\section*{Sharing dummy bond pads among the tiers of a cache-on-processor stack}

\subsection*{The stack and the question}

Four cache dies sit on a processor. A cold plate cools the back of the processor, and the top and the sides of the stack are adiabatic. Each cache die is joined to the die below it by a hybrid-bond layer of thickness $d$. Dummy pads, which carry heat but no signal, cross this layer from face to face and cover a fraction $f_i$ of its area. Dielectric fills the rest.

Count the bond layers from the top, $i=1,\dots,N$, with $N=4$ here. Every cache die dissipates the same power per area $q$, spread evenly. In steady state all heat released above layer $i$ crosses that layer, so its flux is
\begin{equation}
F_i = i\,q .
\label{eq:flux}
\end{equation}
The processor's own heat goes straight to the cold plate and crosses no bond layer.

The faces of each bond layer are taken as isothermal, and contact resistances are set to zero. The temperature drops inside the dies then do not depend on the $f_i$. What the pads can change is the sum $\Theta$ of the drops across the bond layers. The task is to minimise $\Theta$ at a fixed pad budget
\begin{equation}
\sum_{i=1}^{N} f_i = S,\qquad f_i\ge 0,\qquad 0<S\le 1 .
\label{eq:budget}
\end{equation}

The numbers on this page belong to a model stack. Its assumed parameters are a layer thickness $d$ of 2000 nm, a pad conductivity $k$ of 300 W/(m K) and a dielectric conductivity $k_m$ of 1.5 W/(m K). The operating condition is $q$ = 10 W/cm$^2$ per cache die, and the budget is $S$ = 0.016.

\subsection*{Wrong attempt: do not use this for the stack above}

\textbf{This derivation contains an error, and its final numbers are wrong.}

The pads conduct far better than the dielectric, so assign the whole layer conductance to them:
\begin{equation}
r_i = \frac{d}{k f_i}
\qquad\text{(wrong here)} .
\label{eq:bad}
\end{equation}
The sum of the drops becomes
\begin{equation}
\Theta_{\text{wrong}} = \frac{d}{k}\sum_{i=1}^{N}\frac{F_i}{f_i} .
\end{equation}
With a multiplier $\mu$ for the budget, stationarity requires $dF_i/(k f_i^2)=\mu$ for every layer. Hence $f_i\propto\sqrt{F_i}$, and the budget fixes the factor:
\begin{equation}
f_i = S\,\frac{\sqrt{F_i}}{\sum_j\sqrt{F_j}},\qquad
\Theta_{\text{wrong}} = \frac{d}{kS}\Bigl(\sum_{i}\sqrt{F_i}\Bigr)^2 .
\label{eq:badmin}
\end{equation}
For the model stack this gives a smallest rise of 1.57 K. \textbf{This answer is wrong.}

\subsection*{The symptom}

Compare with a stack that has no dummy pads at all. Each layer is then a plain dielectric slab of resistance $d/k_m$, and
\begin{equation}
\Theta_{\text{bare}} = \frac{d}{k_m}\sum_i F_i ,
\label{eq:bare}
\end{equation}
which is 1.33 K. The supposed optimum with pads is hotter than the stack without pads. That is impossible: replacing part of a dielectric slab by a better conductor between the same isothermal faces raises its conductance.

The formulas show the same fault without numbers. As $S\to0$, the wrong minimum in \eqref{eq:badmin} diverges, while \eqref{eq:bare} stays finite. The two cross at
\begin{equation}
S_\times = \frac{k_m}{k}\,\frac{\bigl(\sum_i\sqrt{F_i}\bigr)^2}{\sum_i F_i},
\end{equation}
which is 1.89\% for the model stack. Below this budget the wrong formula claims that the best arrangement of pads makes the stack hotter than no pads.

\subsection*{The faulty line}

The fault is in \eqref{eq:bad}. The dielectric beside the pads connects the same two faces, so it conducts in parallel. The ratio of its conductance to that of the pads is $k_m(1-f_i)/(k f_i)$. A large $k/k_m$ does not make this ratio small when $f_i$ is small too. At the mean fraction $S/N$ of the model stack the ratio is 1.25: the neglected path carries more heat than the pads.

The minimisation after \eqref{eq:bad} is sound. It answers a different question, in which the matrix does not conduct.

\subsection*{Mended derivation}

\textbf{Layer resistance.} Between isothermal faces, a temperature that varies linearly across the layer satisfies the heat equation in pads and dielectric alike. It also leaves no lateral flux at the pad walls. The conductances therefore add by area:
\begin{equation}
r_i = \frac{d}{k f_i + k_m(1-f_i)}
    = \frac{d}{(k-k_m)\,(f_i+\varphi)},
\qquad
\varphi=\frac{k_m}{k-k_m},
\label{eq:good}
\end{equation}
with $k>k_m$. The matrix acts like an extra pad fraction $\varphi$, present in every layer at no cost to the budget. In the model stack $\varphi$ is 0.503\%.

\textbf{Lower bound.} Put $g_i=f_i+\varphi$. Then
\begin{equation}
\Theta=\frac{d}{k-k_m}\sum_i\frac{F_i}{g_i},
\qquad \sum_i g_i=S+N\varphi .
\end{equation}
Multiplying out the two sums and collecting pairs gives the identity
\begin{equation}
\Bigl(\sum_i\frac{F_i}{g_i}\Bigr)\Bigl(\sum_j g_j\Bigr)
-\Bigl(\sum_i\sqrt{F_i}\Bigr)^2
=\sum_{i<j}\frac{\bigl(\sqrt{F_i}\,g_j-\sqrt{F_j}\,g_i\bigr)^2}{g_i g_j}\;\ge 0 .
\label{eq:pairs}
\end{equation}
The right side vanishes when all $g_i/\sqrt{F_i}$ are equal, and it is positive otherwise. The square-root rule thus holds for $f_i+\varphi$, not for $f_i$:
\begin{equation}
f_i=(S+N\varphi)\frac{\sqrt{F_i}}{\sum_j\sqrt{F_j}}-\varphi ,
\label{eq:rule}
\end{equation}
\begin{equation}
\Theta_{\min}=\frac{d\,\bigl(\sum_i\sqrt{F_i}\bigr)^2}{kS+k_m(N-S)} .
\label{eq:min}
\end{equation}

\textbf{Condition.} Equation \eqref{eq:rule} is admissible if it gives no negative fraction. The layer with the smallest flux decides. For the fluxes \eqref{eq:flux} this is layer 1, and the condition reads
\begin{equation}
S\ \ge\ \varphi\Bigl(\sum_{i=1}^{N}\sqrt{i}-N\Bigr).
\label{eq:cond}
\end{equation}
The threshold is 1.08\% for the model stack, so the budget $S$ = 0.016 satisfies it.

\textbf{Below the threshold.} The optimum is then
\begin{equation}
g_i=\max\bigl(\varphi,\;c\sqrt{F_i}\bigr),
\label{eq:clamp}
\end{equation}
with $c$ fixed by the budget. To prove it, let $g_i'$ be any other admissible choice. Because $1/g$ is convex, it lies above its tangent:
\begin{equation}
\frac{F_i}{g_i'}-\frac{F_i}{g_i}\ \ge\ -\frac{F_i}{g_i^2}\,(g_i'-g_i)\ \ge\ -\frac{1}{c^2}\,(g_i'-g_i).
\end{equation}
In layers with pads $F_i/g_i^2=1/c^2$, and the second step is an equality. In layers without pads $F_i/g_i^2\le1/c^2$ and $g_i'\ge g_i=\varphi$, so the step holds as well. Summed over the layers, the right side is zero because both choices use the same budget. No admissible choice is therefore better.

As an example, cut the budget to $S$ = 0.005. Layer 1 receives no pads, and layers 2, 3 and 4 receive 0.0492\%, 0.173\% and 0.278\%.

\subsection*{When the simple square-root rule returns}

Let $k_m\to0$ at fixed $N$ and $S$. Then $\varphi\to0$, condition \eqref{eq:cond} is met, and \eqref{eq:rule} and \eqref{eq:min} become
\begin{equation}
f_i=S\frac{\sqrt{F_i}}{\sum_j\sqrt{F_j}},\qquad
\Theta_{\min}=\frac{d}{kS}\Bigl(\sum_i\sqrt{F_i}\Bigr)^2 .
\label{eq:simple}
\end{equation}
This is the rule for layers whose conductance comes from the pads.

Now compare with uniform pads, $f_i=S/N$. Their rise follows from \eqref{eq:good}:
\begin{equation}
\Theta_{\text{uni}}=\frac{d\,N\sum_iF_i}{kS+k_m(N-S)} .
\end{equation}
The denominator is that of \eqref{eq:min}. As long as \eqref{eq:cond} holds, the relative saving is therefore free of $k$, $k_m$ and $S$:
\begin{equation}
1-\frac{\Theta_{\min}}{\Theta_{\text{uni}}}
=1-\frac{\bigl(\sum_{i=1}^N\sqrt{i}\bigr)^2}{N\sum_{i=1}^N i} .
\label{eq:saving}
\end{equation}
For large $N$, the Riemann sum of $\sqrt{x}$ on $[0,1]$ gives $\sum\sqrt{i}\simeq\tfrac23N^{3/2}$, while $\sum i\simeq\tfrac12N^2$. With $k_m=0$ the saving tends to
\begin{equation}
1-\frac{4/9}{1/2}=\frac19 .
\end{equation}
With $k_m>0$ the order of the limits matters. The right side of \eqref{eq:cond} grows without bound with $N$, whereas $S\le1$. From some $N$ on, the top layers get no pads and \eqref{eq:saving} no longer applies.

\subsection*{Size of the error in the model stack}

The first error is in the predicted rise. From \eqref{eq:badmin} and \eqref{eq:min},
\begin{equation}
\frac{\Theta_{\text{wrong}}}{\Theta_{\min}}
=1+\frac{k_m}{k}\Bigl(\frac{N}{S}-1\Bigr).
\label{eq:error}
\end{equation}
The correct minimum is 0.701 K instead of 1.57 K. The wrong prediction is too high by 0.873 K, a factor of 2.25.

The wrong minimum rises above the padless line below $S_\times$, while the mended minimum stays under that line at every budget shown. Both minima are plotted against $S$ for $N=4$, with $d$ = 2000 nm, $k$ = 300 W/(m K), $k_m$ = 1.5 W/(m K) and $q$ = 10 W/cm$^2$ held fixed; below the threshold in \eqref{eq:cond} the mended curve uses the fractions from \eqref{eq:clamp}. The gap between the two minima narrows as the budget grows.

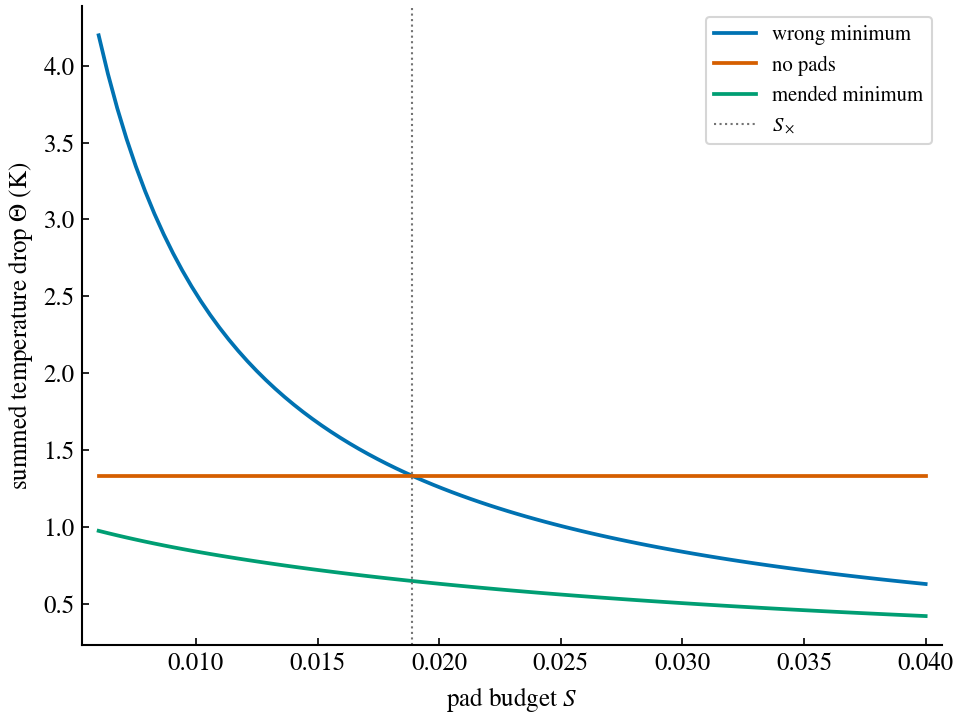

The second error is in the placement of the pads:

\begin{center}
\begin{tabular}{cccc}
Layer & Flux & $f_i$ wrong (\%) & $f_i$ mended (\%)\\ \hline
1 & $q$  & 0.260 & 0.0848\\
2 & $2q$ & 0.368 & 0.328\\
3 & $3q$ & 0.451 & 0.515\\
4 & $4q$ & 0.521 & 0.672
\end{tabular}
\end{center}

The wrong rule gives the top layer too many pads and the bottom layer too few. To price this, insert the wrong fractions into the correct resistance \eqref{eq:good}:

\begin{center}
\begin{tabular}{lcc}
Pads & Rise (K) & Saving over uniform (\%)\\ \hline
Uniform & 0.7424 & 0\\
Wrong fractions & 0.7145 & 3.76\\
Mended fractions & 0.7011 & 5.56
\end{tabular}
\end{center}

A stack built with the wrong fractions runs 1.91\% above the minimum rise. In this model the slip thus damages the predicted temperature more than the layout.

The relative saving predicted by the wrong attempt agrees with \eqref{eq:saving}, because the missing conductance cancels in the ratio. Comparing this predicted saving with \eqref{eq:saving} would not reveal the error. The comparison with the padless stack does, for every budget below $S_\times$. Where \eqref{eq:cond} holds, \eqref{eq:error} gives the test for using the simple rule to predict the rise: $k_m(N/S-1)$ must be small compared with $k$.